# Hydroxyl-limited and ligand-limited uptake: a wrong ligand count and its repair

## 1. Model

A precursor $\mathrm{ML}_n$ with $n\ge 3$ reacts with a flat surface carrying $c_\mathrm{OH}$ hydroxyl groups per unit area. All symbols $c$ denote numbers per unit area. Premises:

1. Each metal atom binds by consuming $z=1$ or $z=2$ hydroxyl groups (the bar marks the surface):
$$z\,{|}\mathrm{OH}+\mathrm{ML}_n\;\to\;({|}\mathrm{O})_z\mathrm{ML}_{n-z}+z\,\mathrm{HL}.$$
2. No other reaction occurs. Oxygen bridges are inert, and HL leaves for good.
3. The density $c_L$ of retained ligands cannot exceed a steric cap $c_{L,\max}$, whichever species carries them.
4. Any two OH groups may be paired. Every mixture of singly and doubly bound metal that respects the OH supply and the cap is admissible.

Let $c_1\ge0$ and $c_2\ge0$ be the densities of singly and doubly bound metal. The metal uptake and the released HL are

$$c_M=c_1+c_2,\qquad c_\mathrm{HL}=c_1+2c_2\le c_\mathrm{OH}.\tag{1}$$

Wanted: the largest admissible $c_M$ at given $c_\mathrm{OH}$.

**Setting.** TiCl₄ on partly dehydroxylated silica: M = Ti, L = Cl, $n=4$. Assume $c_{L,\max}$ = 7 nm⁻² and $c_\mathrm{OH}$ = 4 nm⁻². All numerical results below belong to this model surface.

## 2. The attempt (wrong)

**Step A.** Each metal atom needs at least one OH group, so

$$c_M\le c_\mathrm{OH}.$$

**Step B.** A molecule gives off one ligand on binding and keeps the other $n-1$, so

$$c_L=(n-1)\,c_M.\qquad\text{(wrong)}$$

**Step C.** The cap then requires $c_M\le c_{L,\max}/(n-1)$.

**Step D.** Take the smaller of the two bounds:

$$c_M^\mathrm{w}=\min\left[c_\mathrm{OH},\ \frac{c_{L,\max}}{n-1}\right].\qquad\text{(wrong)}\tag{2}$$

According to (2), uptake rises with slope 1 and then stays flat. Surplus OH groups may form second bonds to the metal, but they add no uptake. In the setting, the claimed maximum is 2.33 Ti per nm².

## 3. The symptom

**The chlorine balance fails.** Take the claimed maximum and let the surplus OH groups form second bonds until all OH is used. By (1), this state has $c_2$ = 1.67 nm⁻² and $c_1$ = 0.667 nm⁻².

| Chlorine account | Atoms per nm² |
|---|---|
| Brought in by TiCl₄, $4c_M^\mathrm{w}$ | 9.33 |
| Retained according to step B, $3c_M^\mathrm{w}$ | 7.00 |
| Released as HCl, $c_1+2c_2$ | 4.00 |
| Retained plus released | 11.00 |

The account ends with 1.67 more chlorine atoms per nm² than were supplied. For a general mixture, step B gives

$$\underbrace{(n-1)c_M}_{\text{retained}}+\underbrace{c_1+2c_2}_{\text{released}}-\underbrace{n\,c_M}_{\text{supplied}}=c_2.$$

One spurious ligand appears for each doubly bound metal atom.

**The claimed maximum can be beaten.** Start on the plateau of (2) with all Ti singly bound. The cap is reached and some OH is left over. Make two changes:

- Give three Ti atoms a second bond. This uses 3 OH and removes 3 Cl from the surface.
- Add one singly bound Ti. This uses 1 OH and puts 3 Cl back.

The chlorine density is unchanged, four more OH groups are used, and the surface holds one more Ti. The new state is admissible, so the plateau is no maximum.

## 4. The faulty line

The fault is in step B. It counts one released ligand per **metal atom**, whereas premise 1 releases one ligand per **consumed OH group**. A doubly bound atom keeps $n-2$ ligands, so the count is

$$c_L=(n-1)c_1+(n-2)c_2=n\,c_M-c_\mathrm{HL}.\tag{3}$$

This equals $(n-1)c_M-c_2$. Step B drops the term $-c_2$, the ligands released by second OH reactions, and with it the room they vacate. Step A stands; steps C and D inherit the fault.

## 5. Mended derivation

**Hydroxyl bound.** From (1), $c_M\le c_\mathrm{HL}\le c_\mathrm{OH}$.

**Steric bound.** Solve (3) for $c_M$, then use the cap and the OH supply:

$$c_M=\frac{c_L+c_\mathrm{HL}}{n}\le\frac{c_{L,\max}+c_\mathrm{OH}}{n}.$$

**Crossover.** The two bounds are equal when $n\,c_\mathrm{OH}=c_{L,\max}+c_\mathrm{OH}$, that is, at

$$c_\mathrm{OH}=c^*=\frac{c_{L,\max}}{n-1}.\tag{4}$$

A bound is the maximum if an admissible state reaches it. Check each side of $c^*$.

**Below the crossover.** Choose $c_1=c_\mathrm{OH}$ and $c_2=0$. Then $c_L=(n-1)c_\mathrm{OH}\le c_{L,\max}$, so the state is admissible and reaches the hydroxyl bound.

**Above the crossover.** Equality in the steric bound requires that all OH be used and the cap be filled:

$$c_1+2c_2=c_\mathrm{OH},\qquad (n-1)c_1+(n-2)c_2=c_{L,\max}.$$

The solution is

$$c_1=\frac{2c_{L,\max}-(n-2)c_\mathrm{OH}}{n},\qquad c_2=\frac{(n-1)c_\mathrm{OH}-c_{L,\max}}{n}.\tag{5}$$

Here $c_2\ge0$ requires $c_\mathrm{OH}\ge c^*$, and $c_1\ge0$ requires

$$c_\mathrm{OH}\le c^{**}=\frac{2c_{L,\max}}{n-2}.$$

**Result.** Under premises 1–4, for $0\le c_\mathrm{OH}\le c^{**}$,

$$\boxed{c_M^{\max}=\min\left[c_\mathrm{OH},\ \frac{c_{L,\max}+c_\mathrm{OH}}{n}\right]}\tag{6}$$

At $c^*$ the slope drops from 1 to $1/n$. For TiCl₄ this is one extra Ti per four extra OH, the exchange constructed in section 3.

On the steric branch the number of retained ligands per metal atom is

$$\frac{c_L}{c_M^{\max}}=\frac{n\,c_{L,\max}}{c_{L,\max}+c_\mathrm{OH}},$$

which falls from $n-1$ at $c^*$ to $n-2$ at $c^{**}$.

**Beyond $c^{**}$.** Each metal atom keeps at least $n-2$ ligands, so $c_M\le c_{L,\max}/(n-2)$. The state with $c_1=0$ and $c_2=c_{L,\max}/(n-2)$ reaches this bound and consumes $c^{**}$ hydroxyl groups per unit area. The plateau of the model therefore begins at $c^{**}$.

## 6. Size of the error

Equations (2) and (6) agree up to $c^*$, because the optimal state there has $c_2=0$. Both also have their kink at $c^*$, so checking the crossover position does not reveal the slip.

For $c^*\le c_\mathrm{OH}\le c^{**}$ the attempt falls short by

$$c_M^{\max}-c_M^\mathrm{w}=\frac{c_\mathrm{OH}-c^*}{n}=\frac{c_2}{n-1},$$

with $c_2$ from (5). The relative shortfall is

$$\varepsilon=1-\frac{c_M^\mathrm{w}}{c_M^{\max}}=\frac{c_\mathrm{OH}-c^*}{c_\mathrm{OH}+c_{L,\max}}.\tag{7}$$

It grows from zero at $c^*$ to $1/(n-1)$ at $c^{**}$, which is 1/3 for TiCl₄.

The mended maximum is compared with the wrong result (2) as a function of $c_\mathrm{OH}$, for $n=4$ and $c_{L,\max}$ = 7 nm⁻². The two curves coincide up to their common kink at $c^*$, after which the attempt stays flat at 2.33 Ti per nm². The mended uptake (6) keeps rising with slope $1/n$ until $c^{**}$, where it joins the true plateau $c_{L,\max}/(n-2)$ = 3.50 nm⁻².

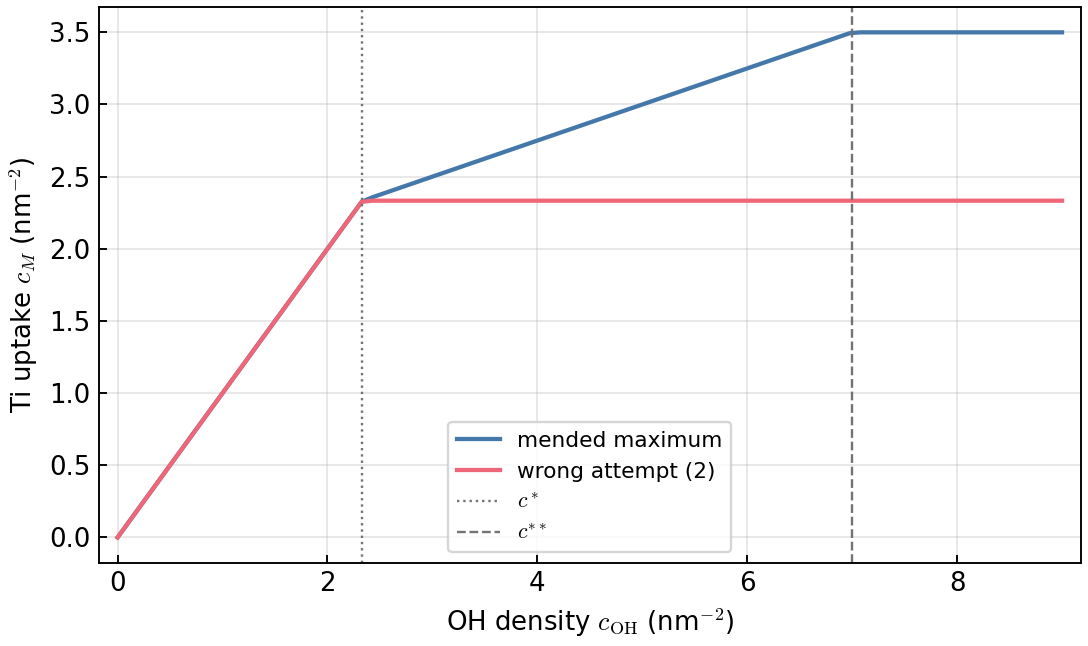

In the setting, $c^*$ = 2.33 nm⁻² and $c^{**}$ = 7 nm⁻². The table keeps the cap fixed and takes a series of assumed OH densities. All densities are in nm⁻².

| $c_\mathrm{OH}$ | Ti, wrong (2) | Ti, mended (6) | Cl/Ti, mended | $\varepsilon$ (%) |
|---|---|---|---|---|
| 1 | 1 | 1 | 3 | 0 |
| 2 | 2 | 2 | 3 | 0 |
| 3 | 2.33 | 2.50 | 2.80 | 6.67 |
| 4 | 2.33 | 2.75 | 2.55 | 15.2 |
| 5 | 2.33 | 3 | 2.33 | 22.2 |

The surface with $c_\mathrm{OH}$ = 4 nm⁻² lies on the steric branch. Its optimal state has $c_1$ = 1.50 nm⁻² and $c_2$ = 1.25 nm⁻², a total of 2.75 Ti per nm². The chlorine balance now closes: of 11 Cl per nm² supplied, 7 stay and 4 leave as HCl.

To convert uptake into growth, let the second half-reaction turn all bound Ti into oxide with an assumed Ti number density $\rho$ = 30 nm⁻³. The largest mean thickness gained in the first cycle is then $c_M^{\max}/\rho$ = 0.0917 nm. The attempt gives 0.0778 nm, which is too low by 15.2 %.